# Equivalent bake time of a temperature ramp

I want the time $t_{\rm eq}$ at the bake temperature $T_b$ that spreads the photoacid as much as a linear heating ramp up to $T_b$ does. I first find how the acid profile depends on an arbitrary temperature history. Then I evaluate that dependence for the ramp and bound the error of its leading term.

## 1. Premises

1. Exposure leaves an acid concentration $c(x,0)\ge 0$ that varies along one lateral coordinate $x$. The film is unbounded along $x$.
2. The absolute temperature $T(t)$ is the same at every point of the film.
3. The acid flux is $-D\,\partial c/\partial x$. The coefficient $D$ is independent of position, of acid concentration and of the degree of deprotection, and it follows the Arrhenius law
$$D(T)=D_0\exp\left(-\frac{E}{RT}\right).$$
Here $R$ is the molar gas constant and $E>0$ is the molar activation energy. Both $D_0$ and $E$ are constant over the whole temperature interval. I write $D_b=D(T_b)$.
4. Deprotection consumes no acid. Any loss of acid is of first order, with a rate constant $k(t)\ge 0$ that may follow the temperature but is uniform in space.
5. The ramp starts at $T_0$, with $0<T_0<T_b$, and rises at a constant rate $r>0$:
$$T(t)=T_0+rt,\qquad 0\le t\le t_r=\frac{T_b-T_0}{r}.$$

The local balance of acid under premises 1 to 4 is

$$\frac{\partial c}{\partial t}=D(t)\,\frac{\partial^2c}{\partial x^2}-k(t)\,c, \tag{1}$$

where $D(t)$ stands for $D(T(t))$.

## 2. The variance grows by twice the time integral of D

I take an isolated feature, for which $c$ and $\partial c/\partial x$ fall off faster than any power of $1/|x|$. Its moments and its variance are

$$M_n(t)=\int_{-\infty}^{\infty}x^n c\,dx,\qquad \sigma^2=\frac{M_2}{M_0}-\left(\frac{M_1}{M_0}\right)^2 .$$

Thus $\sigma^2$ is the variance of the normalised profile along one coordinate.

I multiply (1) by $x^n$ and integrate over $x$. The coefficients $D$ and $k$ come out of the integrals because they are uniform. Two integrations by parts, whose boundary terms vanish by the assumed decay, turn $\int x^n\,\partial_x^2c\,dx$ into zero for $n=0$ and $n=1$, and into $2M_0$ for $n=2$. With a dot for the time derivative,

$$\dot M_0=-kM_0,\qquad \dot M_1=-kM_1,\qquad \dot M_2=2DM_0-kM_2 .$$

The quotient rule then gives

$$\frac{d}{dt}\frac{M_1}{M_0}=\frac{-kM_1M_0+kM_1M_0}{M_0^2}=0,$$

$$\frac{d}{dt}\frac{M_2}{M_0}=\frac{(2DM_0-kM_2)M_0+kM_2M_0}{M_0^2}=2D .$$

The centroid stays in place, and the loss rate cancels. Hence $d\sigma^2/dt=2D(t)$, and integration gives

$$\Delta\sigma^2\equiv\sigma^2(t)-\sigma^2(0)=2\Theta(t),\qquad \Theta(t)=\int_0^tD(t')\,dt'. \tag{2}$$

I have assumed no particular shape for the initial profile.

## 3. The same integral fixes the shape of the profile

To call two bakes equivalent I want equal profile shapes as well as equal variances. Since $D>0$, the integral $\Theta$ increases strictly with time and can replace it as the independent variable. I put

$$c(x,t)=e^{-\Lambda(t)}f\big(x,\Theta(t)\big),\qquad \Lambda(t)=\int_0^tk(t')\,dt'.$$

The chain rule gives $\partial_tc=e^{-\Lambda}(D\,\partial_\Theta f-kf)$. Inserting this in (1), I cancel the loss terms and divide by $De^{-\Lambda}$:

$$\frac{\partial f}{\partial\Theta}=\frac{\partial^2f}{\partial x^2},\qquad f(x,0)=c(x,0). \tag{3}$$

The temperature history has disappeared from both the equation and its initial condition. Two histories with the same $\Theta$ therefore give the same bounded solution $f$. Their concentrations differ by a uniform factor, which their values of $\Lambda$ determine.

Equation (3) does not need the decay used in section 2, so I can apply it to a periodic image of pitch $p$. With $q=2\pi/p$, mean initial concentration $\bar c$ and initial modulation $m_0$, substitution confirms the solution

$$f=\bar c\left[1+m_0e^{-q^2\Theta}\cos qx\right].$$

The modulation $m$, defined as amplitude over mean, is unaffected by the factor $e^{-\Lambda}$. With $\Delta\sigma^2=2\Theta$ it obeys

$$\frac{m}{m_0}=e^{-q^2\Theta}=\exp\left(-\frac{2\pi^2\Delta\sigma^2}{p^2}\right). \tag{4}$$

## 4. The equivalent time as an integral

A hold of duration $t_{\rm eq}$ at $T_b$ gives $\Theta=D_bt_{\rm eq}$. I define $t_{\rm eq}$ by setting this equal to the value of $\Theta$ at the end of the ramp. By (2), the ramp then adds the variance

$$\Delta\sigma^2_{\rm ramp}=2D_b\,t_{\rm eq},\qquad t_{\rm eq}=\int_0^{t_r}\frac{D(T(t))}{D_b}\,dt. \tag{5}$$

The prefactor $D_0$ cancels in the ratio. Premise 5 gives $dt=dT/r$, so

$$t_{\rm eq}=\frac1r\int_{T_0}^{T_b}\exp\left[-\frac ER\left(\frac1T-\frac1{T_b}\right)\right]dT. \tag{6}$$

The integrand is below one for $T<T_b$, so $t_{\rm eq}<t_r$. At fixed end temperatures the integral does not contain $r$, so $t_{\rm eq}$ is proportional to $1/r$.

The integrand is largest at the top of the ramp, where its logarithmic slope is $d\ln D/dT=E/(RT_b^2)$. The reciprocal of this slope is a temperature scale $T_s$. I define it together with the reduced barrier $b$ and the time $\tau$ that the ramp takes to rise by $T_s$:

$$b=\frac{E}{RT_b},\qquad T_s=\frac{RT_b^2}{E}=\frac{T_b}{b},\qquad \tau=\frac{T_s}{r}=\frac{RT_b^2}{Er}. \tag{7}$$

As the integration variable I choose the magnitude of the exponent in (6),

$$u=\frac ER\left(\frac1T-\frac1{T_b}\right)=b\left(\frac{T_b}{T}-1\right).$$

Solving for $T$ and differentiating gives

$$T=\frac{T_b}{1+u/b},\qquad dT=-\frac{T_s\,du}{(1+u/b)^2}.$$

The top of the ramp is $u=0$. Its start is $u=U$, where

$$U=\frac ER\left(\frac1{T_0}-\frac1{T_b}\right)=\frac{T_b}{T_0}\,\frac{T_b-T_0}{T_s}=\frac{T_b}{T_0}\,\frac{t_r}{\tau}. \tag{8}$$

By the Arrhenius law, $e^{-U}=D(T_0)/D_b$. The minus sign in $dT$ reverses the limits, and (6) becomes

$$t_{\rm eq}=\tau F,\qquad F=\int_0^U\frac{e^{-u}}{(1+u/b)^2}\,du. \tag{9}$$

No approximation has entered between (1) and (9).

## 5. Closed form

I use the exponential integral of order two,

$$E_2(y)=\int_1^\infty\frac{e^{-yv}}{v^2}\,dv\qquad(y>0).$$

The substitution $w=yv$ shows that $\int_y^\infty e^{-w}w^{-2}\,dw=E_2(y)/y$. In (9) I put $w=b+u$ and write $b_0=b+U=E/(RT_0)$. Then

$$F=b^2e^b\int_b^{b_0}\frac{e^{-w}}{w^2}\,dw=b^2e^b\left[\frac{E_2(b)}{b}-\frac{E_2(b_0)}{b_0}\right].$$

Multiplying by $\tau=T_b/(br)$ and using $b/b_0=T_0/T_b$, I obtain

$$t_{\rm eq}=\frac{e^b}{r}\Big[T_bE_2(b)-T_0E_2(b_0)\Big]. \tag{10}$$

This holds for every positive activation energy and every starting temperature allowed by premise 5.

## 6. The leading term and its error

To expand (9) with a controlled remainder, I set $s=u/b\ge0$ and use the identity

$$\frac1{(1+s)^2}=1-2s+\frac{s^2(3+2s)}{(1+s)^2}.$$

It follows from $(1-2s)(1+s)^2=1-3s^2-2s^3$. Because $3+2s\le3(1+s)^2$, the last term lies between zero and $3s^2$.

The first two terms need the integrals

$$\int_0^Ue^{-u}\,du=1-e^{-U},\qquad \int_0^Uu\,e^{-u}\,du=1-(1+U)e^{-U},$$

the second by parts. The last term contributes a positive remainder $\rho$, smaller than $(3/b^2)\int_0^\infty u^2e^{-u}\,du=6/b^2$. Therefore

$$F=1-e^{-U}-\frac2b\Big[1-(1+U)e^{-U}\Big]+\rho,\qquad 0<\rho<\frac6{b^2}. \tag{11}$$

The square bracket is less than one and $\rho$ is positive, so $F>1-e^{-U}-2/b$. For an upper bound I return to (9), where $(1+u/b)^{-2}<1$ for $u>0$ gives $F<1-e^{-U}$. Together these read

$$e^{-U}<1-\frac{t_{\rm eq}}{\tau}<e^{-U}+\frac2b. \tag{12}$$

Thus $\tau$ overestimates the equivalent time, and the relative difference vanishes when $b$ and $U$ both grow without limit. Under premises 1 to 5 my result is

$$\boxed{\Delta\sigma^2_{\rm ramp}=2D(T_b)\,t_{\rm eq},\qquad t_{\rm eq}\approx\frac{RT_b^2}{E\,r}}\tag{13}$$

with the approximation holding for

$$E\gg RT_b\qquad\text{and}\qquad D(T_0)\ll D(T_b).$$

The second condition does not follow from the first. For any $b$, a ramp that starts close enough to $T_b$ has $U\ll1$, and then $F<1-e^{-U}<U$ makes $t_{\rm eq}$ much shorter than $\tau$. By (8), $U>(T_b-T_0)/T_s$, so a ramp that spans many multiples of $T_s$ meets the second condition.

## 7. Consequences for a whole bake

**Where the spreading occurs.** I take a temperature $T_1=T_b-nT_s$ on the ramp, with $n>0$, and call its reduced variable $u_1$. The algebra of (8) gives $u_1=nT_b/T_1>n$. The part of the ramp below $T_1$ contributes to $F$ the amount

$$\int_{u_1}^U\frac{e^{-u}\,du}{(1+u/b)^2}=e^{-u_1}\int_0^{U-u_1}\frac{e^{-v}\,dv}{\big[1+(v+u_1)/b\big]^2}<e^{-n}F. \tag{14}$$

Here I shifted the variable by $u_1$. The inequality holds because the shifted integral has a larger denominator and a shorter range than (9). The part of the ramp more than $nT_s$ below the bake temperature therefore supplies less than the fraction $e^{-n}$ of the ramp's variance.

**Heating, hold and cooling.** The integral $\Theta$ is additive over successive intervals. A hold of duration $t_h$ adds $D_bt_h$. A linear cooling from $T_b$ back to $T_0$ at a rate of magnitude $r_c$ passes through the same temperatures as the heating, so it gives (6) with $r_c$ in place of $r$. For the whole cycle,

$$\Delta\sigma^2=2D_b\,t_{\rm eff},\qquad t_{\rm eff}=t_h+FT_s\left(\frac1r+\frac1{r_c}\right). \tag{15}$$

**Changing the heating rate.** At fixed $t_h$, equation (15) shows that faster heating reduces the variance. If instead I fix the time $t_p=t_r+t_h$ from the start of heating to the start of cooling, with $t_p\ge t_r$, then

$$t_{\rm eff}=t_p-\frac{T_b-T_0-FT_s}{r}+\frac{FT_s}{r_c}. \tag{16}$$

The subtracted term equals $t_r-t_{\rm eq}$, which is positive by section 4 and proportional to $1/r$. At fixed $t_p$, faster heating therefore increases the variance.

## 8. Numerical illustration

I consider a model chemically amplified resist exposed at 248 nm, with a sinusoidal acid image of pitch 360 nm. The exposure enters through this initial image. The film is heated from 23 °C to 130 °C, that is from 296.15 K to 403.15 K, at 2 K/s. It is held for 60 s and cooled back at 10 K/s.

I assume an activation energy $E$ of 150 kJ/mol and a diffusion coefficient $D_b$ of 10 nm²/s. Both are assumed parameters, and the results below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Reduced barrier $b$ | (7) | 44.7 |
| Reduced ramp span $U$ | (8) | 16.2 |
| Temperature scale $T_s$ | (7) | 9.01 K |
| Ramp duration $t_r$ | premise 5 | 53.5 s |
| Leading estimate $\tau$ | (13) | 4.504 s |
| $\tau F$ with $\rho$ omitted | (11) | 4.303 s |
| Equivalent time $t_{\rm eq}$ | (10) | 4.316 s |

The two terms that bound the error in (12) are $2/b$, equal to 0.0447, and $e^{-U}$, equal to 9.5 × 10⁻⁸. Both conditions of (13) are met, and the finite barrier gives the larger term. The equivalent time lies 4.19 percent below $\tau$, within the bound of 4.47 percent.

The heating ramp adds a variance of 86.3 nm² by (5) and (10), against 90.1 nm² from the leading estimate. Its equivalent time is 8.1 percent of its duration. The last $3T_s$ of the ramp, above 103 °C, supplies 96.5 percent of that variance, in agreement with (14).

The plot below shows the exact $t_{\rm eq}$ of (10) and the two bounds from (12) against the starting temperature $T_0$, with $T_b$ fixed at 130 °C, $r$ at 2 K/s and $E$ at 150 kJ/mol. For a start well below $T_b-3T_s$, the equivalent time hardly depends on $T_0$ and levels off at 4.32 s, just above the lower bound and short of the 4.50 s given by $\tau$. As $T_0$ approaches $T_b$, the second condition of (13) fails and $t_{\rm eq}$ falls towards zero, while $\tau$ stays the same.

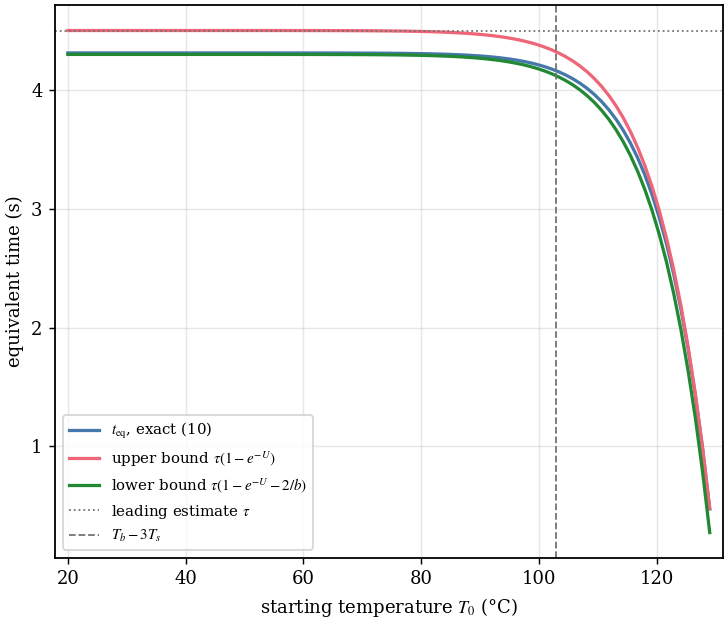

The cooling ramp is equivalent to 0.863 s at the bake temperature, so (15) gives an effective time of 65.2 s for the cycle. The added variance is 1304 nm², and its square root is 36.1 nm. By (4), the acid image keeps the fraction 0.820 of its initial modulation. Counting the hold alone would give 0.833, and counting both ramps in full as time at $T_b$ would give 0.685.